\section{Standing-wave limit on the electrode radius}

\subsection{Premises and conventions}

A capacitive discharge fills the gap of height $L$ between two parallel circular electrodes of radius $R$. Cylindrical coordinates $(r,\varphi,z)$ have their origin at the centre of the gap, so the electrodes lie at $z=\pm L/2$. The following premises define the model.

\begin{enumerate}
\item The electrodes are perfect conductors. The dielectric layer formed by a substrate is left out of the electrical model.
\item A plasma slab of thickness $d$ occupies $|z|<d/2$. A sheath of uniform width $s$ separates it from each electrode, so that $L=d+2s$.
\item At the driving angular frequency $\omega$ each layer responds linearly. The sheaths have relative permittivity 1 and the plasma has the uniform, possibly complex, relative permittivity $\varepsilon_p$.
\item The discharge is driven symmetrically from its rim. The field is independent of $\varphi$, its magnetic part is even in $z$, and it consists of the single mode that varies slowly across the gap.
\item The local growth rate $G(r)$ is proportional to $|V(r)|^2$, where $V$ is the complex amplitude of the voltage across the gap. The factor of proportionality does not depend on $r$.
\end{enumerate}

Physical fields are the real parts of complex amplitudes multiplied by $e^{i\omega t}$. Let $k_0=\omega/c$, with $c$ the speed of light in vacuum. The penetration length of the field into the plasma, called the skin depth here, is defined by
\begin{equation}
\delta=\frac{1}{k_0\,|\varepsilon_p|^{1/2}} .
\label{eq:delta}
\end{equation}
Two inequalities complete the premises:
\begin{equation}
\delta\gg L,\qquad |\varepsilon_p|\gg \frac{L}{2s}.
\label{eq:conditions}
\end{equation}
The first lets the magnetic field pass through the whole plasma. The second makes the voltage across the plasma small compared with that across the sheaths, as shown below.

\subsection{Fields in the three layers}

The axisymmetric field has the components $H_\varphi$, $E_r$ and $E_z$. In a layer of relative permittivity $\varepsilon$, Maxwell's equations read
\begin{align}
\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}&=-i\omega\mu_0H_\varphi, \label{eq:faraday}\\
-\frac{\partial H_\varphi}{\partial z}&=i\omega\varepsilon_0\varepsilon E_r, \label{eq:amp-r}\\
\frac1r\frac{\partial (rH_\varphi)}{\partial r}&=i\omega\varepsilon_0\varepsilon E_z. \label{eq:amp-z}
\end{align}
Solving the last two for $E_r$ and $E_z$ and inserting them in \eqref{eq:faraday} gives
\begin{equation}
\frac{\partial^2H_\varphi}{\partial z^2}
+\frac{\partial}{\partial r}\left[\frac1r\frac{\partial(rH_\varphi)}{\partial r}\right]
+\varepsilon k_0^2H_\varphi=0 .
\label{eq:wave}
\end{equation}
Put $H_\varphi=h(z)g(r)$ and call the separation constant $-k^2$. The radial factor then obeys
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d(rg)}{dr}\right]=-k^2g ,
\end{equation}
which is Bessel's equation of order one in the variable $kr$. Its second solution diverges on the axis, so regularity leaves $g=J_1(kr)$. Since $H_\varphi$ is continuous across each plasma--sheath boundary at every $r$, the same $k$ applies in all layers.

The axial factor satisfies
\begin{equation}
h''=\alpha^2h,\qquad \alpha^2=k^2-\varepsilon k_0^2 .
\label{eq:alpha}
\end{equation}
Write $\alpha_p$ for the plasma and $\alpha_0$ for the sheaths. With the identity $r^{-1}d[rJ_1(kr)]/dr=kJ_0(kr)$, equation \eqref{eq:amp-z} yields
\begin{equation}
E_z=\frac{k\,h(z)}{i\omega\varepsilon_0\varepsilon}\,J_0(kr).
\label{eq:Ez}
\end{equation}
The gap voltage is defined as the line integral
\begin{equation}
V(r)=\int_{-L/2}^{L/2}E_z\,dz .
\label{eq:Vdef}
\end{equation}
The radial factor of \eqref{eq:Ez} is common to all layers and leaves the integral. With $V_0=V(0)$ and $J_0(0)=1$,
\begin{equation}
V(r)=V_0J_0(kr).
\label{eq:V}
\end{equation}
It remains to find $k$.

\subsection{The radial wavenumber}

The tangential field $E_r$ vanishes on the electrodes, so by \eqref{eq:amp-r} $h'=0$ at $z=\pm L/2$. The even solution that meets this condition and is continuous at $|z|=d/2$ is
\begin{equation}
h(z)=A
\begin{cases}
\dfrac{\cosh(\alpha_pz)}{\cosh(\alpha_pd/2)}, & |z|<d/2,\\
\dfrac{\cosh[\alpha_0(L/2-|z|)]}{\cosh(\alpha_0s)}, & d/2<|z|<L/2 .
\end{cases}
\label{eq:h}
\end{equation}
Continuity of $E_r$ requires $h'/\varepsilon$ to be continuous at $z=d/2$. This gives the dispersion relation
\begin{equation}
\frac{\alpha_p}{\varepsilon_p}\tanh\frac{\alpha_pd}{2}=-\alpha_0\tanh(\alpha_0s).
\label{eq:disp}
\end{equation}

For the slowly varying mode both arguments are small. Since $\tanh x=x(1-x^2/3+\cdots)$, replacing each hyperbolic tangent by its argument gives
\begin{equation}
\frac{(k^2-\varepsilon_pk_0^2)\,d}{2\varepsilon_p}=-(k^2-k_0^2)\,s .
\end{equation}
Multiply by 2 and collect the terms in $k^2$ on the left:
\begin{equation}
k^2\left(2s+\frac{d}{\varepsilon_p}\right)=k_0^2(d+2s)=k_0^2L .
\end{equation}
Hence
\begin{equation}
k^2=\frac{k_0^2L}{2s}\,\frac{1}{1+\eta},\qquad
\eta=\frac{d}{2s\,\varepsilon_p}.
\label{eq:kfull}
\end{equation}
Because $d<L$, the second inequality in \eqref{eq:conditions} implies $|\eta|\ll1$. To leading order,
\begin{equation}
k=\frac{\omega}{c}\sqrt{\frac{L}{2s}} .
\label{eq:k}
\end{equation}

The small-argument step must be consistent with this result. From \eqref{eq:delta} and \eqref{eq:k},
\begin{equation}
k^2\delta^2=\frac{L}{2s|\varepsilon_p|}\ll1 .
\end{equation}
By the triangle inequality applied to \eqref{eq:alpha},
\begin{equation}
\left|\frac{\alpha_pd}{2}\right|^2\le
\frac{d^2}{4\delta^2}\left(1+\frac{L}{2s|\varepsilon_p|}\right)\ll1 .
\end{equation}
In the sheaths $\alpha_0^2=k^2-k_0^2=k_0^2d/(2s)$, and therefore
\begin{equation}
(\alpha_0s)^2=\frac{k_0^2ds}{2}=\frac{ds}{2|\varepsilon_p|\delta^2}\ll1 .
\end{equation}
Both expansions are thus justified by \eqref{eq:conditions}.

\subsection{The same wavenumber from circuit quantities}

An integration across the gap shows where the two lengths in \eqref{eq:k} come from. The small arguments in \eqref{eq:h} make $H_\varphi$ uniform in $z$ to leading order. Integrate \eqref{eq:faraday} from one electrode to the other. The term in $E_r$ drops out because $E_r$ vanishes at both limits, and
\begin{equation}
\frac{dV}{dr}=i\omega\mu_0L\,H_\varphi .
\label{eq:line1}
\end{equation}
Let $E_s$ be the axial field in the sheaths. Continuity of $\varepsilon E_z$ gives the field $E_s/\varepsilon_p$ in the plasma, so
\begin{equation}
V=2sE_s+\frac{d}{\varepsilon_p}E_s=2s(1+\eta)E_s .
\end{equation}
The ratio of plasma voltage to total sheath voltage is therefore $\eta$. Dropping it and using \eqref{eq:amp-z} in a sheath,
\begin{equation}
\frac1r\frac{d(rH_\varphi)}{dr}=\frac{i\omega\varepsilon_0}{2s}\,V .
\label{eq:line2}
\end{equation}
Eliminating $H_\varphi$ from \eqref{eq:line1} and \eqref{eq:line2} gives
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{dV}{dr}\right)
=-\omega^2(\mu_0L)\left(\frac{\varepsilon_0}{2s}\right)V=-k^2V ,
\end{equation}
with the $k$ of \eqref{eq:k}. Magnetic energy is stored over the whole height $L$, whereas the capacitance per unit area is that of the two sheaths in series. Since $L>2s$, the radial wavelength $2\pi/k$ is shorter than the vacuum wavelength by the factor $\sqrt{2s/L}$.

\subsection{From voltage to growth rate}

With real $k$ from \eqref{eq:k}, premise 5 and \eqref{eq:V} give
\begin{equation}
\frac{G(r)}{G(0)}=J_0^2(kr).
\end{equation}
Define the fractional loss from centre to edge as
\begin{equation}
\Lambda(R)=1-\frac{G(R)}{G(0)}=1-J_0^2(kR).
\label{eq:loss}
\end{equation}
From $J_0(x)=1-x^2/4+x^4/64-\cdots$, squaring gives
\begin{equation}
\Lambda=\frac{(kR)^2}{2}-\frac{3(kR)^4}{32}+\cdots .
\label{eq:series}
\end{equation}

The leading term is also an upper bound. To prove this, use Bessel's integral and its derivative,
\begin{equation}
J_0(t)=\frac1\pi\int_0^\pi\cos(t\sin\theta)\,d\theta,\qquad
J_1(t)=\frac1\pi\int_0^\pi\sin\theta\,\sin(t\sin\theta)\,d\theta .
\label{eq:bessel}
\end{equation}
The first gives $|J_0(t)|\le1$. For $t>0$ the inequality $|\sin u|\le|u|$ applied to the second gives
\begin{equation}
|J_1(t)|\le\frac t\pi\int_0^\pi\sin^2\theta\,d\theta=\frac t2 .
\end{equation}
Since $J_0'=-J_1$, the derivative of $1-J_0^2$ is $2J_0J_1$, and for $x>0$
\begin{equation}
1-J_0^2(x)=\int_0^x2J_0(t)J_1(t)\,dt<\int_0^xt\,dt=\frac{x^2}{2}.
\label{eq:bound}
\end{equation}
The inequality is strict because $|J_0(t)|<1$ for $t>0$.

Let $\tau$ be the permitted fractional loss, with $0<\tau<1$. By \eqref{eq:bound}, $\Lambda<\tau$ is guaranteed if $(kR)^2/2\le\tau$, that is, if
\begin{equation}
\boxed{\,R\le R_\tau=\frac{\sqrt{2\tau}}{k}
=\frac{2c}{\omega}\sqrt{\frac{s\tau}{L}}\,}
\label{eq:limit}
\end{equation}

The loss at the edge is then the largest loss on the electrode. Indeed, \eqref{eq:limit} keeps $kr<\sqrt2<\pi/2$. In this range the integrands in \eqref{eq:bessel} are non-negative and not identically zero, so $J_0$ and $J_1$ are positive for $0<kr\le kR$. The derivative of $J_0^2(kr)$ is therefore negative, and the growth rate falls steadily from centre to edge.

Condition \eqref{eq:limit} is sufficient. The radius $R_*$ at which the loss first equals $\tau$ follows from
\begin{equation}
J_0^2(kR_*)=1-\tau ,
\label{eq:exact}
\end{equation}
and \eqref{eq:bound} shows that $R_*>R_\tau$. To find the difference for small $\tau$, set $y=(kR_*)^2$ in \eqref{eq:series}:
\begin{equation}
\frac y2-\frac{3y^2}{32}+\cdots=\tau
\quad\Longrightarrow\quad
y=2\tau+\frac{3\tau^2}{4}+\cdots .
\end{equation}
Taking the square root,
\begin{equation}
R_*=R_\tau\left(1+\frac{3\tau}{16}+\cdots\right).
\label{eq:next}
\end{equation}
To leading order in $\tau$, the sufficient limit and the threshold radius coincide.

Equation \eqref{eq:limit} also gives the scaling of the limit. At fixed $s$, $L$ and $\tau$, doubling the frequency halves $R_\tau$. At fixed frequency and tolerance, $R_\tau$ grows as $\sqrt{s/L}$.

\subsection{Illustration: a display-glass nitride reactor}

Consider a model reactor for silicon nitride on display glass, driven at 13.56 MHz. Its rectangular electrode measures 1.1 m by 1.3 m and its gap is 25 mm. The sheath width is assumed to be 2 mm. The permitted centre-to-edge loss is 5\%.

The plasma permittivity is modelled by
\begin{equation}
\varepsilon_p=1-\frac{n_ee^2}{\varepsilon_0m_e\,\omega(\omega-i\nu)},
\label{eq:drude}
\end{equation}
where $e$ is the elementary charge and $m_e$ the electron mass. The electron density $n_e$ is assumed to be 10¹⁶ m$^{-3}$, and the electron collision frequency $\nu$ is assumed to be 3 × 10⁹ s$^{-1}$.

\emph{Conditions.} Equation \eqref{eq:drude} gives $|\varepsilon_p|=$ 124, and \eqref{eq:delta} gives a skin depth of 315 mm. The two ratios required to be small are $L/\delta=$ 0.0793 and $L/(2s|\varepsilon_p|)=$ 0.0502. Both are below one tenth.

\emph{Wavenumber.} The vacuum value is $k_0=$ 0.284 m$^{-1}$. The factor $\sqrt{L/(2s)}$ equals 2.50, so \eqref{eq:k} gives $k=$ 0.710 m$^{-1}$.

\emph{Radius limit.} Equation \eqref{eq:limit} gives
\begin{center}
$R_\tau=$ 0.445 m.
\end{center}
At this radius the loss from \eqref{eq:loss} is 4.91\%, within the tolerance. The threshold radius from \eqref{eq:exact} is $R_*=$ 0.449 m. Keeping the complex $k$ of \eqref{eq:kfull}, with $G\propto|J_0(kr)|^2$, changes the loss at $R_\tau$ to 4.90\%, which also meets the tolerance.

\emph{Comparison with the electrode.} The disc with the same area as the rectangle has radius 0.675 m, which exceeds both $R_\tau$ and $R_*$. Its loss is 11.0\% from \eqref{eq:loss}, against 11.5\% from the leading term of \eqref{eq:series}. Under the assumed sheath width, the disc model of this electrode therefore fails the stated uniformity tolerance.

The disc radius $R$ is varied in the plot of the centre-to-edge loss $\Lambda$, with the frequency fixed at 13.56 MHz, the gap at 25 mm and the sheath width at 2 mm. The leading term reaches the tolerance at $R_\tau$, where the full loss is still just below it, and the two curves separate as the radius grows. At the radius of the equal-area disc both lie well above the tolerance.

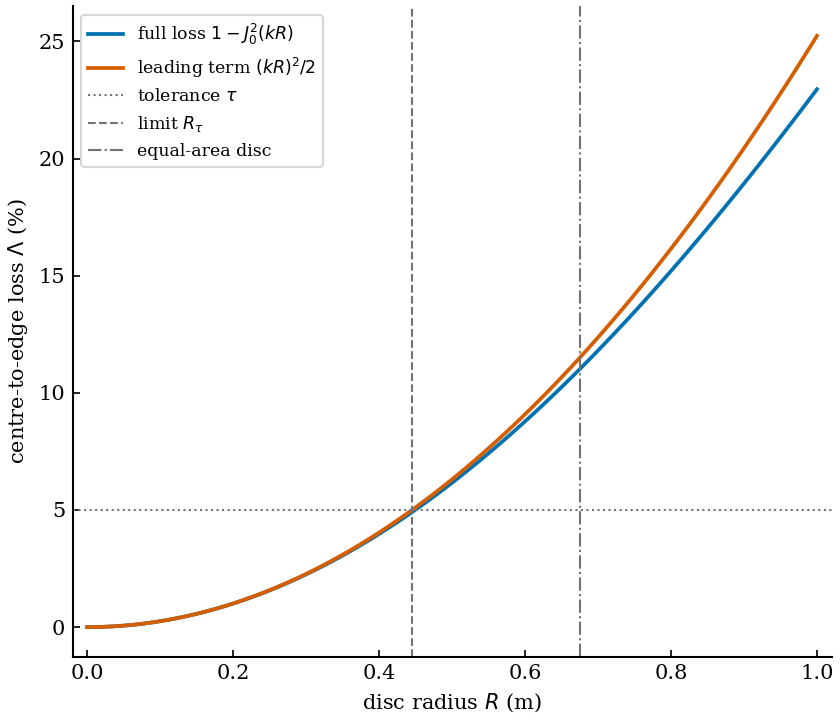

